# Appendix A. Response of the Hartree energy of Li⁺ to changes of its density

## A.1 Conventions and question

Hartree atomic units are used: lengths are in bohr, orbital exponents in inverse bohr and energies in hartree ($E_\mathrm{h}$). Functions are real and defined on $\mathbb R^3$, with norms $\|f\|_p=(\int|f|^p\,d^3r)^{1/p}$. A density is a function $\rho\ge0$ with electron number $N=\|\rho\|_1$. The Coulomb form, the Hartree energy and the von Weizsäcker energy are

$$D(f,g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad J[f]=\tfrac12D(f,f),\qquad T_W[\rho]=\tfrac12\int|\nabla\sqrt\rho|^2\,d^3r .$$

The reference system is a nonrelativistic model of Li⁺. Two electrons of opposite spin occupy one hydrogenic 1s orbital around a fixed point nucleus of charge $Z=3$, and the orbital exponent $\zeta$ minimises the energy. In terms of the normalised one-electron density

$$h_a(r)=\frac{a^3}{\pi}\,e^{-2ar},\qquad a>0,$$

the reference density is $\rho_0=2h_\zeta$, with Hartree energy $J_0$. All numerical results belong to this model and to the trial densities built from it.

**Question.** What are the sign and the size of $\Delta J=J[\rho']-J_0$ when $\rho_0$ is replaced by a density $\rho'$ in each of the following ways?

1. The screening is switched off.
2. One electron is removed.
3. The two electrons receive different exponents with the same mean.
4. A small charge is moved into a narrow peak at the nucleus.
5. A diffuse cloud of charge is added.

Each change is first predicted from inequalities and then calculated.

## A.2 Finiteness of the Hartree energy

The starting point is the Sobolev inequality,

$$\int|\nabla u|^2\,d^3r\ \ge\ S\,\|u\|_6^2,\qquad S=3\left(\frac\pi2\right)^{4/3}. \tag{A1}$$

It holds for $u\in L^6$ with square-integrable gradient, a class that contains the Sobolev space $H^1$.

**Duality.** Let $f$ be smooth, of compact support and of either sign, and let $v$ be its Coulomb potential, so that $-\nabla^2v=4\pi f$. At large distance $v=O(1/r)$ and $\nabla v=O(1/r^2)$. Integration by parts therefore leaves no surface term:

$$2J[f]=\int fv\,d^3r=\frac1{4\pi}\int|\nabla v|^2\,d^3r\ \ge\ 0 .$$

Hölder's inequality with the conjugate exponents $6/5$ and $6$, followed by (A1), gives

$$2J[f]\le\|f\|_{6/5}\,\|v\|_6\le\|f\|_{6/5}\left(\frac{8\pi J[f]}{S}\right)^{1/2}.$$

Squaring and solving for $J[f]$ yields

$$0\le J[f]\le K\,\|f\|_{6/5}^2,\qquad K=\frac{2\pi}{S}=\frac23\left(\frac{16}{\pi}\right)^{1/3}. \tag{A2}$$

For general $f\in L^{6/5}$, approximate $|f|$ in norm and almost everywhere by non-negative smooth functions of compact support. Fatou's lemma bounds $J[|f|]$ by $K\|f\|_{6/5}^2$, so the double integral converges absolutely and the upper bound holds for $f$. Because $|D(f,g)|\le J[|f|+|g|]$, the form $D$ is bounded on the unit ball of $L^{6/5}$ and hence continuous. The lower bound in (A2) then passes to the limit as well.

The constant $K$ cannot be lowered. The function $f=(1+r^2)^{-5/2}$ has the potential $v=\tfrac{4\pi}3(1+r^2)^{-1/2}$, which gives $J[f]=\pi^3/6$. With $\|f\|_{6/5}^2=(\pi^2/4)^{5/3}$ this is equality in (A2).

**Interpolation.** Write $|f|^{6/5}=|f|^{9/10}|f|^{3/10}$ and apply Hölder's inequality with exponents $10/9$ and $10$. Raising the result to the power $5/3$ gives

$$\|f\|_{6/5}^2\le\|f\|_1^{3/2}\,\|f\|_3^{1/2}. \tag{A3}$$

Thus $J$ is finite on $L^1\cap L^3$.

**Kinetic bound.** For a density with $\sqrt\rho\in H^1$, the choice $u=\sqrt\rho$ in (A1) gives $\|\rho\|_3\le2T_W/S$. The three steps combine into a chain of ceilings $B_1$, $B_2$ and $B_3$:

$$J[\rho]\ \le\ \underbrace{K\|\rho\|_{6/5}^2}_{B_1}\ \le\ \underbrace{KN^{3/2}\|\rho\|_3^{1/2}}_{B_2}\ \le\ \underbrace{CN^{3/2}T_W^{1/2}}_{B_3},\qquad C=K\sqrt{\frac2S}=\frac{8\sqrt2}{3\sqrt3\,\pi}. \tag{A4}$$

The constants are $K$ = 1.147 and $C$ = 0.6931.

## A.3 Continuity and a bracket for the response

Let $\rho_0$ and $\rho'$ lie in $L^1\cap L^3$, and put $\eta=\rho'-\rho_0$. Since $J$ is quadratic,

$$\Delta J=A+J[\eta],\qquad A=D(\rho_0,\eta).$$

The linear term $A$ is the energy of the added and removed charge in the unchanged Hartree potential of $\rho_0$. Inequalities (A2) and (A3) hold for functions of either sign, so they apply to $\eta$ and give the bracket

$$A\ \le\ \Delta J\ \le\ A+U,\qquad U=K\,\|\eta\|_1^{3/2}\,\|\eta\|_3^{1/2}. \tag{A5}$$

A positive $A$ therefore proves that the Hartree energy rises.

A non-negative quadratic form obeys the Cauchy–Schwarz inequality, here $|D(f,g)|\le2\sqrt{J[f]J[g]}$. Two consequences are

$$\sqrt{J[f+g]}\le\sqrt{J[f]}+\sqrt{J[g]} \tag{A6}$$

and

$$|\Delta J|\le2\sqrt{J_0U}+U. \tag{A7}$$

The derivation of (A7) does not use the shape of $\rho_0$, so $J$ is continuous throughout $L^1\cap L^3$ in the norm $\|\cdot\|_1+\|\cdot\|_3$. Because $U$ is a product, $\Delta J$ also tends to zero when one of the two norms of $\eta$ tends to zero and the other stays bounded.

## A.4 The reference density

Radial integration gives

$$\|h_a\|_p=\left(\frac{a^3}{\pi}\right)^{1-1/p}p^{-3/p},\qquad\int\frac{h_a}{r}\,d^3r=a,\qquad T_W[Nh_a]=\tfrac12Na^2. \tag{A8}$$

The solution of Poisson's equation for $h_a$ that vanishes at infinity is $v_a=[1-(1+ar)e^{-2ar}]/r$. Integrating it against $h_b$ gives the mutual energy of two clouds:

$$d(a,b)=D(h_a,h_b)=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3},\qquad\frac{\partial d}{\partial b}=\frac{a^3(a+4b)}{(a+b)^4}>0. \tag{A9}$$

As $b$ grows from zero to infinity, $d$ rises from $0$ to $a$, passing through $d(a,a)=5a/8$. By symmetry $d(a,b)$ is smaller than both $a$ and $b$.

The energy of the doubly occupied orbital is $\zeta^2-2Z\zeta+\tfrac58\zeta$, with its minimum at $\zeta=Z-\tfrac5{16}$. For Li⁺ this gives $\zeta$ = 2.6875 and $T_W=\zeta^2$ = 7.223 $E_\mathrm{h}$.

For any density $Nh_a$, every member of (A4) is proportional to $N^2a$. The Hartree energy is $\tfrac5{16}N^2a$, and the ceilings are $B_i=c_iN^2a$ with

$$c_1=\frac{K}{\pi^{1/3}}\left(\frac56\right)^5,\qquad c_2=\frac{K}{\sqrt3\,\pi^{1/3}},\qquad c_3=\frac{C}{\sqrt2}.$$

For $N=2$ and $a=\zeta$, the Hartree energy is $J_0=\tfrac54\zeta$ and the chain reads as follows.

| Quantity | Coefficient of $N^2a$ | Value ($E_\mathrm{h}$) | Ratio to $J_0$ |
|---|---|---|---|
| $J_0$ | 5/16 | 3.359 | 1 |
| $B_1$ | 0.3147 | 3.383 | 1.007 |
| $B_2$ | 0.4522 | 4.861 | 1.447 |
| $B_3$ | 0.4901 | 5.268 | 1.568 |

By the last row, a rearrangement of the two electrons that does not raise $T_W$ cannot raise $J$ by more than 56.8 %.

## A.5 Change 1: the screening is switched off

The exponent goes from $\zeta$ to $Z$, so that $\rho'=2h_Z$.

**Reasoning.** The change is a dilation, $\rho'(\mathbf r)=\lambda^3\rho_0(\lambda\mathbf r)$ with $\lambda=Z/\zeta>1$. It preserves $N$, multiplies $\|\rho\|_p$ by $\lambda^{3-3/p}$ and multiplies $T_W$ by $\lambda^2$. All three ceilings therefore grow by the factor $\lambda$. The substitution $\mathbf r\to\mathbf r/\lambda$ in the double integral shows that $J$ grows by the same factor, a rise of 11.6 %.

The bracket (A5) gives the sign without the scaling argument. Its linear term is $A=4[d(\zeta,Z)-d(\zeta,\zeta)]$, which is positive by (A9) and equals 0.365 $E_\mathrm{h}$. The difference $\eta$ is positive inside and negative outside the radius

$$r_c=\frac{3\ln(Z/\zeta)}{2(Z-\zeta)},$$

which is 0.528 bohr. Quadrature over the two regions gives $\|\eta\|_1$ = 0.295 and $\|\eta\|_3$ = 0.590, so that $U$ = 0.141 $E_\mathrm{h}$. The rise must lie between 0.365 and 0.506 $E_\mathrm{h}$.

**Calculation.** From $J[2h_a]=\tfrac54a$,

$$\Delta J=\tfrac54(Z-\zeta)=\tfrac54\cdot\tfrac5{16},$$

which is 0.391 $E_\mathrm{h}$. The quadratic term $J[\eta]$ contributes 0.0257 $E_\mathrm{h}$, below its ceiling $U$. The shift is independent of $Z$, so along the series of two-electron ions its relative size falls as $1/\zeta$.

## A.6 Change 2: one electron is removed

The remaining electron has the energy $\tfrac12a^2-Za$, which is least at $a=Z$. The new density is $\rho'=h_Z$, that of Li²⁺.

**Reasoning.** In $B_3$ the factor $N^{3/2}$ falls to $2^{-3/2}$ of its value, and $T_W$ changes from $\zeta^2$ to $Z^2/2$ = 4.50 $E_\mathrm{h}$. The new ceiling is $c_3Z$ = 1.47 $E_\mathrm{h}$, which lies below the old Hartree energy. Hence $J$ must fall by at least 1.89 $E_\mathrm{h}$, or 56.2 %. This conclusion holds for every one-electron density with $T_W\le Z^2/2$, whatever its shape. Positivity of $J$ limits the fall to $J_0$.

**Calculation.** At frozen exponent, halving the density divides $J$ by four and leaves 0.840 $E_\mathrm{h}$. The contraction from $\zeta$ to $Z$ then raises this to $\tfrac5{16}Z$ = 0.938 $E_\mathrm{h}$. The net change is −2.42 $E_\mathrm{h}$, and the ratio of the two Hartree energies is

$$\frac{J[\rho']}{J_0}=\frac{Z}{4\zeta}=\left(\frac12\right)^{3/2}\left(\frac{Z^2/2}{\zeta^2}\right)^{1/2}.$$

The last form is the ratio of the two ceilings $B_3$. The ratios agree because both densities are single exponentials, for which $J/B_3$ has the fixed value $5/(16c_3)$.

## A.7 Change 3: the exponents are split

One electron receives the exponent $a=\zeta(1+\delta)$ and the other $b=\zeta(1-\delta)$, with $0<\delta<1$. The density is $\rho'=h_a+h_b$, and the numbers refer to $\delta$ = 0.2.

**Reasoning.** Reversing the sign of $\delta$ leaves the density unchanged, so $\Delta J$ has no term linear in $\delta$. The triangle inequality (A6) gives $J[\rho']\le\tfrac5{16}(\sqrt a+\sqrt b)^2$, or

$$\Delta J\le-\tfrac58\,\zeta\left(1-\sqrt{1-\delta^2}\right)<0 .$$

The Hartree energy must fall. The lower end of (A5), here $A=2[d(\zeta,a)+d(\zeta,b)]-2J_0$, limits the fall. Together the two inequalities place $\Delta J$ between −0.0813 and −0.0339 $E_\mathrm{h}$.

The ceiling $B_3$ moves in the opposite direction. Expanding the square and using $\int\partial_r\rho'\,d^3r=-2\int(\rho'/r)\,d^3r$ gives

$$\tfrac12\int\left(\partial_r\sqrt{\rho'}+\zeta\sqrt{\rho'}\right)^2d^3r=T_W[\rho']-\zeta\int\frac{\rho'}{r}\,d^3r+\zeta^2=T_W[\rho']-\zeta^2,$$

where the last step uses $a+b=2\zeta$ in (A8). The left side is positive because $\rho'$ is not proportional to $e^{-2\zeta r}$. Thus $T_W$ rises at fixed $N$, and $B_3$ rises with it.

**Calculation.** With $ab=\zeta^2(1-\delta^2)$, equation (A9) gives $d(a,b)=\tfrac18\zeta(1-\delta^2)(5-\delta^2)$. The two self-energies sum to $\tfrac5{16}(a+b)=\tfrac58\zeta$, independently of $\delta$. The whole change therefore comes from the mutual term:

$$\Delta J=-\tfrac18\,\zeta\,\delta^2\,(6-\delta^2).$$

Its value is −0.0801 $E_\mathrm{h}$, a fall of 2.38 %. Quadrature gives $T_W[\rho']$ = 7.254 $E_\mathrm{h}$, so $B_3$ rises by 0.213 %. When the shape of the density changes, the direction in which the ceiling moves does not determine the sign of $\Delta J$.

## A.8 Change 4: a small charge is concentrated at the nucleus

A charge $q$, with $0<q<1$, is taken from the reference cloud and placed in a peak that narrows as $q$ decreases:

$$\rho'=(2-q)\,h_\zeta+q\,h_\kappa,\qquad\kappa=\zeta q^{-s},\qquad s>0 .$$

The electron number stays at 2. The difference $\eta=q(h_\kappa-h_\zeta)$ obeys $\|\eta\|_1\le2q$, so $\rho'$ converges to $\rho_0$ in $L^1$ as $q\to0$, for every $s$.

**Reasoning.** The linear term is

$$A=2q\left[d(\zeta,\kappa)-\tfrac58\zeta\right].$$

Since $\kappa>\zeta$, equation (A9) gives $0<A<\tfrac34\zeta q$. The Hartree energy rises, and the linear part of the rise vanishes with $q$.

For the quadratic part, Minkowski's inequality and (A8) give $\|\eta\|_3\le q(\kappa^2+\zeta^2)/(3\pi^{2/3})$. It follows that

$$U\le\bar U=2^{3/2}c_2\,q^2\sqrt{\kappa^2+\zeta^2},$$

and $\bar U$ is of order $q^{2-s}$ as $q\to0$. The prediction has three cases. For $s<2$ the response vanishes, for $s=2$ it stays bounded, and for $s>2$ it grows no faster than $q^{2-s}$. Within the first case, $s<1/2$ gives convergence in $L^1\cap L^3$, while $s=1/2$ keeps $\|\eta\|_3$ bounded.

**Calculation.** Adding $J[\eta]$ to the linear term gives

$$\Delta J=2q\left[d(\zeta,\kappa)-\tfrac58\zeta\right]+q^2\left[\tfrac5{16}(\kappa+\zeta)-d(\zeta,\kappa)\right].$$

The table compares this with the bracket; the last three columns are in $E_\mathrm{h}$.

| $s$ | $q$ | Lower limit $A$ | $\Delta J$ | Upper limit $A+\bar U$ |
|---|---|---|---|---|
| 1/2 | 0.1 | 0.147 | 0.158 | 0.261 |
| 1/2 | 0.001 | 0.00201 | 0.00203 | 0.00211 |
| 2 | 0.1 | 0.201 | 1.02 | 3.64 |
| 2 | 0.001 | 0.00202 | 0.842 | 3.44 |
| 3 | 0.1 | 0.202 | 8.58 | 34.6 |
| 3 | 0.001 | 0.00202 | 840 | 3440 |

For $s=1/2$ the response vanishes linearly, with $\Delta J/q\to\tfrac34\zeta$. For $s=2$ the self-energy of the peak, $\tfrac5{16}q^2\kappa$, is independent of $q$, and $\Delta J$ tends to $\tfrac5{16}\zeta=J_0/4$, or 0.840 $E_\mathrm{h}$. For $s=3$ the response diverges, with $q\,\Delta J\to\tfrac5{16}\zeta$. The threshold $s=2$ found from the bound is thus the threshold of the response itself.

The plateau of the $s=2$ curve at $J_0/4$ separates the two other kinds of response in the figure, which shows $\Delta J$ against $q$ on logarithmic axes for $\kappa=\zeta q^{-s}$, with $N=2$ and $\zeta$ = 2.6875 held fixed. As $q$ decreases, the curve for $s=3$ climbs as $1/q$ and the curve for $s=1/2$ falls in proportion to $q$, although $\rho'$ approaches $\rho_0$ in $L^1$ along all three.

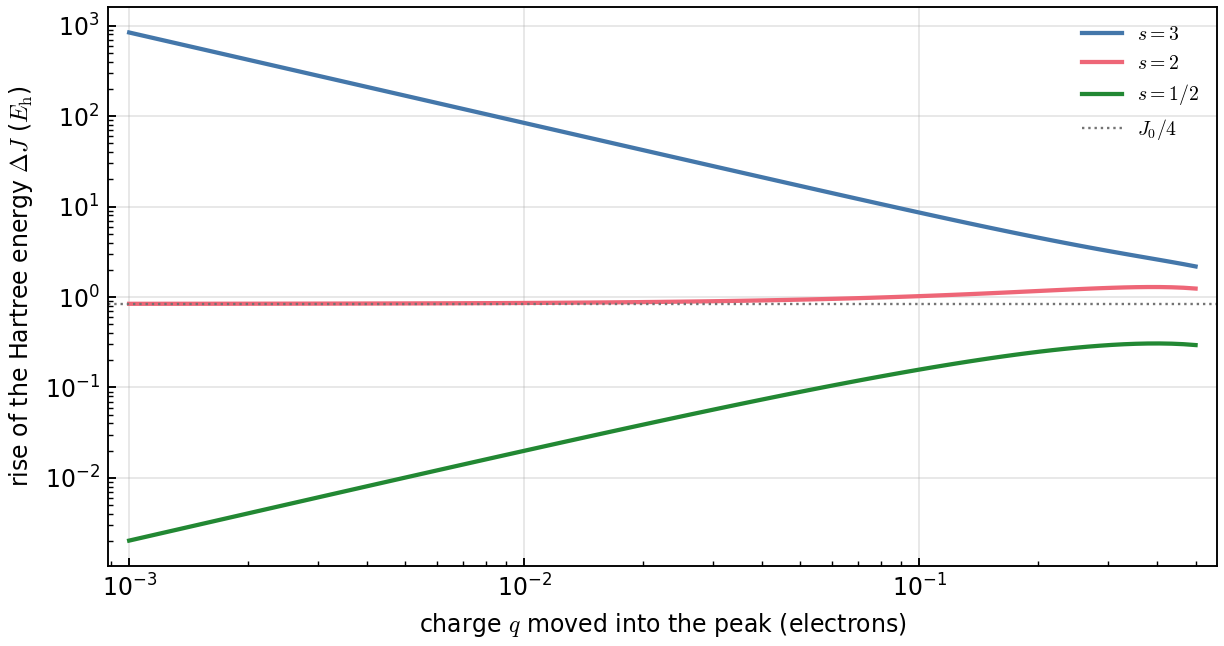

Consequently $J$ is unbounded in every $L^1$ neighbourhood of $\rho_0$, even at fixed electron number. By (A4) such growth requires $T_W\ge J^2/(C^2N^3)$. For the last row of the table this means a von Weizsäcker energy of at least 1.85 × 10⁵ $E_\mathrm{h}$.

## A.9 Change 5: a diffuse cloud is added

The reference cloud is held fixed and a charge $Q>0$ with exponent $\kappa$ is added, giving the trial density $\rho'=\rho_0+Qh_\kappa$. The norms of the difference are $\|\eta\|_1=Q$ and $\|\eta\|_3=Q\kappa^2/(3\pi^{2/3})$.

**Reasoning.** The linear term $A=2Q\,d(\zeta,\kappa)$ is positive and smaller than $2Q\kappa$, and $U=c_2Q^2\kappa$. The bracket (A5) becomes

$$0<\Delta J<\left(2Q+c_2Q^2\right)\kappa .$$

At fixed $Q$ the rise vanishes as the cloud spreads, although the $L^1$ distance from $\rho_0$ stays equal to $Q$. For one added electron with $\kappa$ = 0.25, the predicted rise is less than 0.613 $E_\mathrm{h}$.

**Calculation.** The mutual energy and the self-energy of the added cloud give

$$\Delta J=2Q\,d(\zeta,\kappa)+\tfrac5{16}Q^2\kappa .$$

For the same values this is 0.571 $E_\mathrm{h}$. As $\kappa\to0$, the ratio $\Delta J/\kappa$ tends to $2Q+\tfrac5{16}Q^2$, so the bound has the correct power of $\kappa$.

If instead the charge grows while the cloud spreads, with $\kappa=\zeta/Q$ and $Q\to\infty$, then $\|\eta\|_3$ vanishes as $1/Q$ while $\Delta J>\tfrac5{16}\zeta Q$ diverges. Hence $J$ is also unbounded in every $L^3$ neighbourhood of $\rho_0$ when the electron number is unrestricted.

## A.10 Answer

The predicted limits and the calculated responses are collected below, with energies in $E_\mathrm{h}$.

| Change | Lower limit | Upper limit | $\Delta J$ | $\Delta J/J_0$ (%) |
|---|---|---|---|---|
| Screening switched off | 0.365 | 0.506 | 0.391 | 11.6 |
| One electron removed | −3.36 | −1.89 | −2.42 | −72.1 |
| Exponents split, $\delta$ = 0.2 | −0.0813 | −0.0339 | −0.0801 | −2.38 |
| Peak, $s=2$, $q$ = 0.1 | 0.201 | 3.64 | 1.02 | 30.4 |
| Cloud, $Q=1$, $\kappa$ = 0.25 | 0 | 0.613 | 0.571 | 17.0 |

By (A7), the response vanishes for any sequence of changes that tends to zero in both $L^1$ and $L^3$. Change 4 shows that the $L^3$ norm cannot be dropped from this statement, and change 5 shows that the $L^1$ norm cannot be dropped. Among densities with $T_W\le T$ for a fixed $T$, the Sobolev inequality gives $\|\eta\|_3\le4T/S$, so on that set convergence in $L^1$ suffices for convergence of the Hartree energy.